Six ways to turn a knob on a rippled oxide: the gas-diffusion roughening instability

The question

A silicon dioxide film grows from TEOS and ozone near atmospheric pressure at a mean rate V = 3 nm/s. Its surface carries a faint ripple of wavelength λ = 10 µm. One condition is then changed, and everything else that can be set independently stays as it was:

A. The concentration of the growth species in the gas is doubled.
B. The same concentration is halved.
C. The total pressure is lowered from 760 torr to 600 torr.
D. The rate constant of the surface reaction is doubled.
E. The surface-diffusion smoothing is doubled.
F. The pressure is lowered as in C, but the ripple is judged after equal film thickness instead of equal time.

In each case, does the ripple grow faster or slower, and by how much?

The model and its conventions

The chemistry is reduced to one growth species, formed in the gas and consumed at the surface. Its concentration is c, its diffusivity is D, and its first-order surface rate constant is k, with the unit of a velocity. Each consumed molecule adds a volume Ω to the film. The height z points from the film into the gas, and z = 0 is the mean surface, which moves with the film. A stagnant layer of thickness δ separates the film from well-mixed gas of concentration c_b.

The wavenumber is q = 2π/λ. The ripple height is h = ε(t) cos(qx), and its amplitude obeys dε/dt = sε. Positive s means roughening, negative s means decay.

The premises are these:
- The slope is small, qε ≪ 1, and terms of first order in ε are kept.
- Growth is slow, so the gas reaches its steady profile at each instant: Vδ/D ≪ 1, V/k ≪ 1 and |s|/(Dq²) ≪ 1.
- The ripple is short against the stagnant layer, qδ ≫ 1.
- The mean free path in the gas is short against 1/q, so diffusion describes the transport.
- No reaction takes place inside the stagnant layer, and k does not depend on the surface shape.

Step 1: the flat film

In steady diffusion without reaction, c obeys Laplace's equation. Over a flat film the profile is therefore a straight line, c = c_s + Gz. The arriving flux equals the consumed flux, DG = kc_s, so G = kc_s/D. At the outer edge c_s + Gδ = c_b, which gives c_s = c_b/(1 + kδ/D).

Define the length ℓ = D/k. The growth rate V = Ωkc_s becomes

V = Ωc_b D/(ℓ + δ).   (1)

Step 2: the rippled film

The ripple adds a disturbance that obeys Laplace's equation and dies out into the gas:

c = c_s + Gz + εA exp(−qz) cos(qx).

At the surface z = h, the concentration to first order is c_s + ε(G + A) cos(qx). The normal gradient to first order is G − εqA cos(qx), because the tilt of the surface enters in second order. The condition D ∂c/∂n = kc then gives, for the terms in ε,

−DqA = k(G + A), so A = −kG/(k + Dq).

The concentration at a crest exceeds the mean by ε(G + A), with

G + A = G Dq/(k + Dq).

This is positive. A crest reaches into richer gas, and its extra consumption depletes the gas near it, which removes part of the advantage but not all of it.

Step 3: the growth rate of the ripple

The local growth rate is Ωkc. Its excess at the crest, divided by ε, is Ωk(G + A). With G = kc_s/D and V = Ωkc_s this equals Vkq/(k + Dq).

Surface diffusion adds −B ∂⁴h/∂x⁴ to the height equation, and four derivatives of cos(qx) return q⁴ cos(qx). The dispersion relation is

s(q) = Vkq/(k + Dq) − Bq⁴.   (2)

Write R for the first term and S = Bq⁴ for the second. Dividing numerator and denominator of R by kq gives a form that is easier to reason with:

R = V/(ℓ + 1/q).   (3)

Two lengths stand in the denominator. For ripples with 1/q ≫ ℓ, R approaches Vq. For ripples with 1/q ≪ ℓ, R approaches the ceiling V/ℓ = Vk/D, which no longer depends on the wavelength.

The condition qδ ≫ 1 can be made explicit. If the disturbance must vanish at z = δ, the function exp(−qz) is replaced by sinh(q(δ − z))/sinh(qδ). Its slope at z = 0 is −q coth(qδ), so q in R is replaced by q coth(qδ). For qδ ≫ 1 the factor coth(qδ) tends to 1 and equation (2) returns.

Two ways to keep score

A process engineer can compare ripples after equal time or after equal thickness. After equal time the relevant quantity is s. A film of thickness H takes the time H/V, so after equal thickness the amplitude has been multiplied by exp(Γ), with

Γ = sH/V = H [1/(ℓ + 1/q) − S/V].   (4)

The roughening part of Γ does not contain V. It is smaller than H/ℓ at every wavelength. The smoothing part contains V in the denominator, because a slower process leaves surface diffusion more time.

The reference case

The model takes these assumed values: D = 0.2 cm²/s at 760 torr, k = 200 cm/s, δ = 1 mm and B = 10⁹ nm⁴/s. All results below belong to this model system. The compared film has H = 1000 nm.

The lengths are ℓ = 10 µm and 1/q = 1.59 µm. The two terms of equation (2) are

R = 2.59 × 10⁻⁴ s⁻¹,
S = 1.56 × 10⁻⁴ s⁻¹,

so s = 1.03 × 10⁻⁴ s⁻¹ and Γ = 0.0343. The ripple grows, and its amplitude rises by 3.49 percent during the deposition.

The slow-growth premises hold for these values: Vδ/D = 1.50 × 10⁻⁷, V/k = 1.50 × 10⁻⁹ and s/(Dq²) = 1.30 × 10⁻¹¹. The ripple is short against the layer, with qδ = 628.

One ratio steers much of what follows: S/R = 0.602. Smoothing cancels more than half of the roughening, and s is the difference that remains.

Change A: twice the concentration

Reasoning. By equation (1), V is proportional to c_b, so V doubles. By equation (3), R doubles too, while S stays. The new rate is 2R − S = 2(R − S) + S, which exceeds twice the old rate by S. The ripple therefore grows more than twice as fast. After equal thickness the roughening part of Γ is unchanged and the smoothing part is halved, so Γ also rises.

Calculation. s = 3.62 × 10⁻⁴ s⁻¹, which is 3.51 times the reference. Γ = 0.0603, which is 1.76 times the reference.

Change B: half the concentration

Reasoning. Now R is halved and S stays. The new rate is R/2 − S. Since S exceeds R/2, the sign of s flips and the ripple decays.

Calculation. s = −2.64 × 10⁻⁵ s⁻¹ and Γ = −0.0176. The turning point lies where R has fallen to S, that is, where c_b and V have fallen to 0.602 of their reference values.

Changes C and F: lower total pressure

Here carrier gas is removed while c_b, the temperature and δ stay fixed. The diffusivity of a dilute gas at fixed temperature is inversely proportional to pressure. D and ℓ are therefore both multiplied by r = 760 torr / 600 torr = 1.27.

Reasoning for equal time. Faster diffusion has two effects. It brings more of the growth species through the stagnant layer, which raises V. It also evens out the concentration between crest and trough, which lowers R at given V. Combining equations (1) and (3),

R = Ωc_b D/[(ℓ + δ)(ℓ + 1/q)].

The ratio of the new R to the old is

r(ℓ + δ)(ℓ + 1/q)/[(rℓ + δ)(rℓ + 1/q)].

Numerator minus denominator equals (r − 1)(δ/q − rℓ²). With r > 1, R rises if δ/q > rℓ². Here δ/q = 1590 µm² and rℓ² = 127 µm², so R rises. S is unchanged, hence s rises as well.

Calculation for equal time (C). V goes to 3.79 nm/s. R changes by the factor 1.03, and s = 1.10 × 10⁻⁴ s⁻¹ is 1.07 times the reference. The relative change of s is larger than that of R, because the unchanged S is subtracted from both the old and the new R.

Reasoning for equal thickness (F). In equation (4) the roughening part falls, since ℓ has grown. The smoothing part falls too, since the film is finished sooner. The two changes pull Γ in opposite directions, and their sizes decide.

Calculation for equal thickness (F). The roughening part of Γ loses 0.0161, and the smoothing part loses 0.0108. The first loss is larger, so Γ drops to 0.0290, which is 0.845 times the reference.

The same knob thus gives two answers with opposite signs. The ripple grows faster per second, yet the finished film is less rippled, because it spends less time in the reactor.

Change D: a faster surface reaction

Reasoning. Doubling k at fixed D halves ℓ. By equation (1), V is multiplied by (ℓ + δ)/(ℓ/2 + δ). Because δ is much larger than ℓ here, this factor is close to 1: the supply through the stagnant layer limits the film. By equation (3), R gains this factor and also the factor (ℓ + 1/q)/(ℓ/2 + 1/q), which lies between 1 and 2. Both factors exceed 1, so R and s rise. In equation (4) the roughening part rises and the smoothing part falls, so Γ rises too.

Calculation. V is multiplied by 1.00 and R by 1.77. The rate is s = 3.02 × 10⁻⁴ s⁻¹, or 2.93 times the reference, and Γ = 0.100, or 2.91 times the reference. The mean growth rate hardly reveals the change, while the ripple responds strongly.

Change E: stronger smoothing

Reasoning. B appears in S alone. The new rate is R − 2S, and since S exceeds R/2 it is negative. The ripple decays.

Calculation. s = −5.29 × 10⁻⁵ s⁻¹ and Γ = −0.0176.

This Γ equals that of change B. Equation (4) shows why: B and V enter it through the ratio S/V, so doubling B and halving V by way of c_b have the same effect on a film of given thickness. The rates per second differ by a factor of 2, because the film of change B takes twice as long.

How the unstable band moves

The wavelength λ_c that separates growth from decay follows from R = S:

Bq³(1 + qℓ) = V.   (5)

The left side rises steadily with q, so there is one positive solution. Ripples longer than λ_c grow, and shorter ones decay.

The response to V can be bounded without solving the equation. If q is multiplied by a > 1, the left side is multiplied by a³(1 + aqℓ)/(1 + qℓ), which lies between a³ and a⁴. Doubling V at fixed ℓ therefore shortens λ_c by a factor between 2^(1/4) and 2^(1/3). Doubling B lengthens it by a factor between the same bounds. The numerical solution for doubled V gives the factor 1.20, and for doubled B it gives 1.20.

Summary of the responses

| Change | V (nm/s) | s (s⁻¹) | Γ | λ_c (µm) |
|---|---|---|---|---|
| Reference | 3 | 1.03 × 10⁻⁴ | 0.0343 | 8.77 |
| A: c_b doubled | 6 | 3.62 × 10⁻⁴ | 0.0603 | 7.34 |
| B: c_b halved | 1.50 | −2.64 × 10⁻⁵ | −0.0176 | 10.5 |
| C, F: pressure lowered | 3.79 | 1.10 × 10⁻⁴ | 0.0290 | 8.72 |
| D: k doubled | 3.01 | 3.02 × 10⁻⁴ | 0.100 | 7.52 |
| E: B doubled | 3 | −5.29 × 10⁻⁵ | −0.0176 | 10.5 |

Rows B and E share one λ_c, since equation (5) at fixed ℓ contains V and B as the ratio V/B. In both rows λ_c exceeds the ripple's wavelength of 10 µm, in agreement with the negative s.

The ranking depends on the score. Per second, doubling the concentration roughens this ripple more than doubling k does. Per finished film, doubling k roughens it more. The reason stands in equation (4): concentration acts on Γ through the time left for smoothing, while a larger k also shortens ℓ, which raises the roughening part of Γ.

Toward long wavelengths the curves for doubled and halved concentration close up on the reference, while the curve for doubled k stays above it and the curve for lowered pressure stays below. Plotted is Γ from equation (4) against the ripple's wavelength, for a film of H = 1000 nm and a stagnant layer of δ = 1 mm, with every quantity that a change leaves alone at its reference value. The vertical line marks the ripple of 10 µm, and each curve crosses Γ = 0 at its own λ_c, which for changes A and D lies to the left of the plotted range.

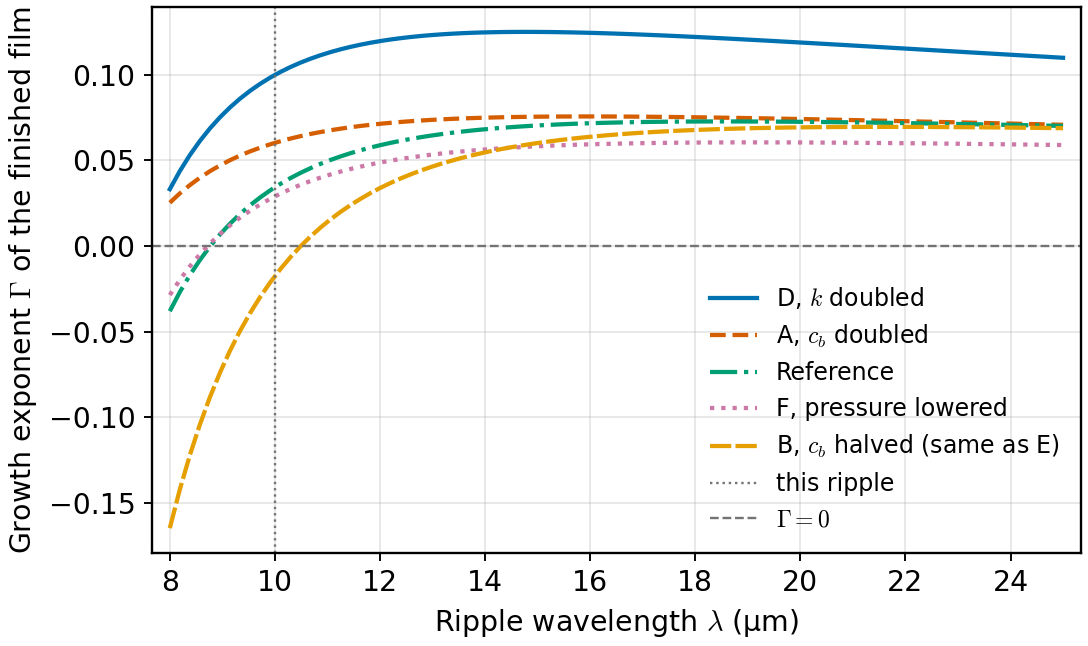

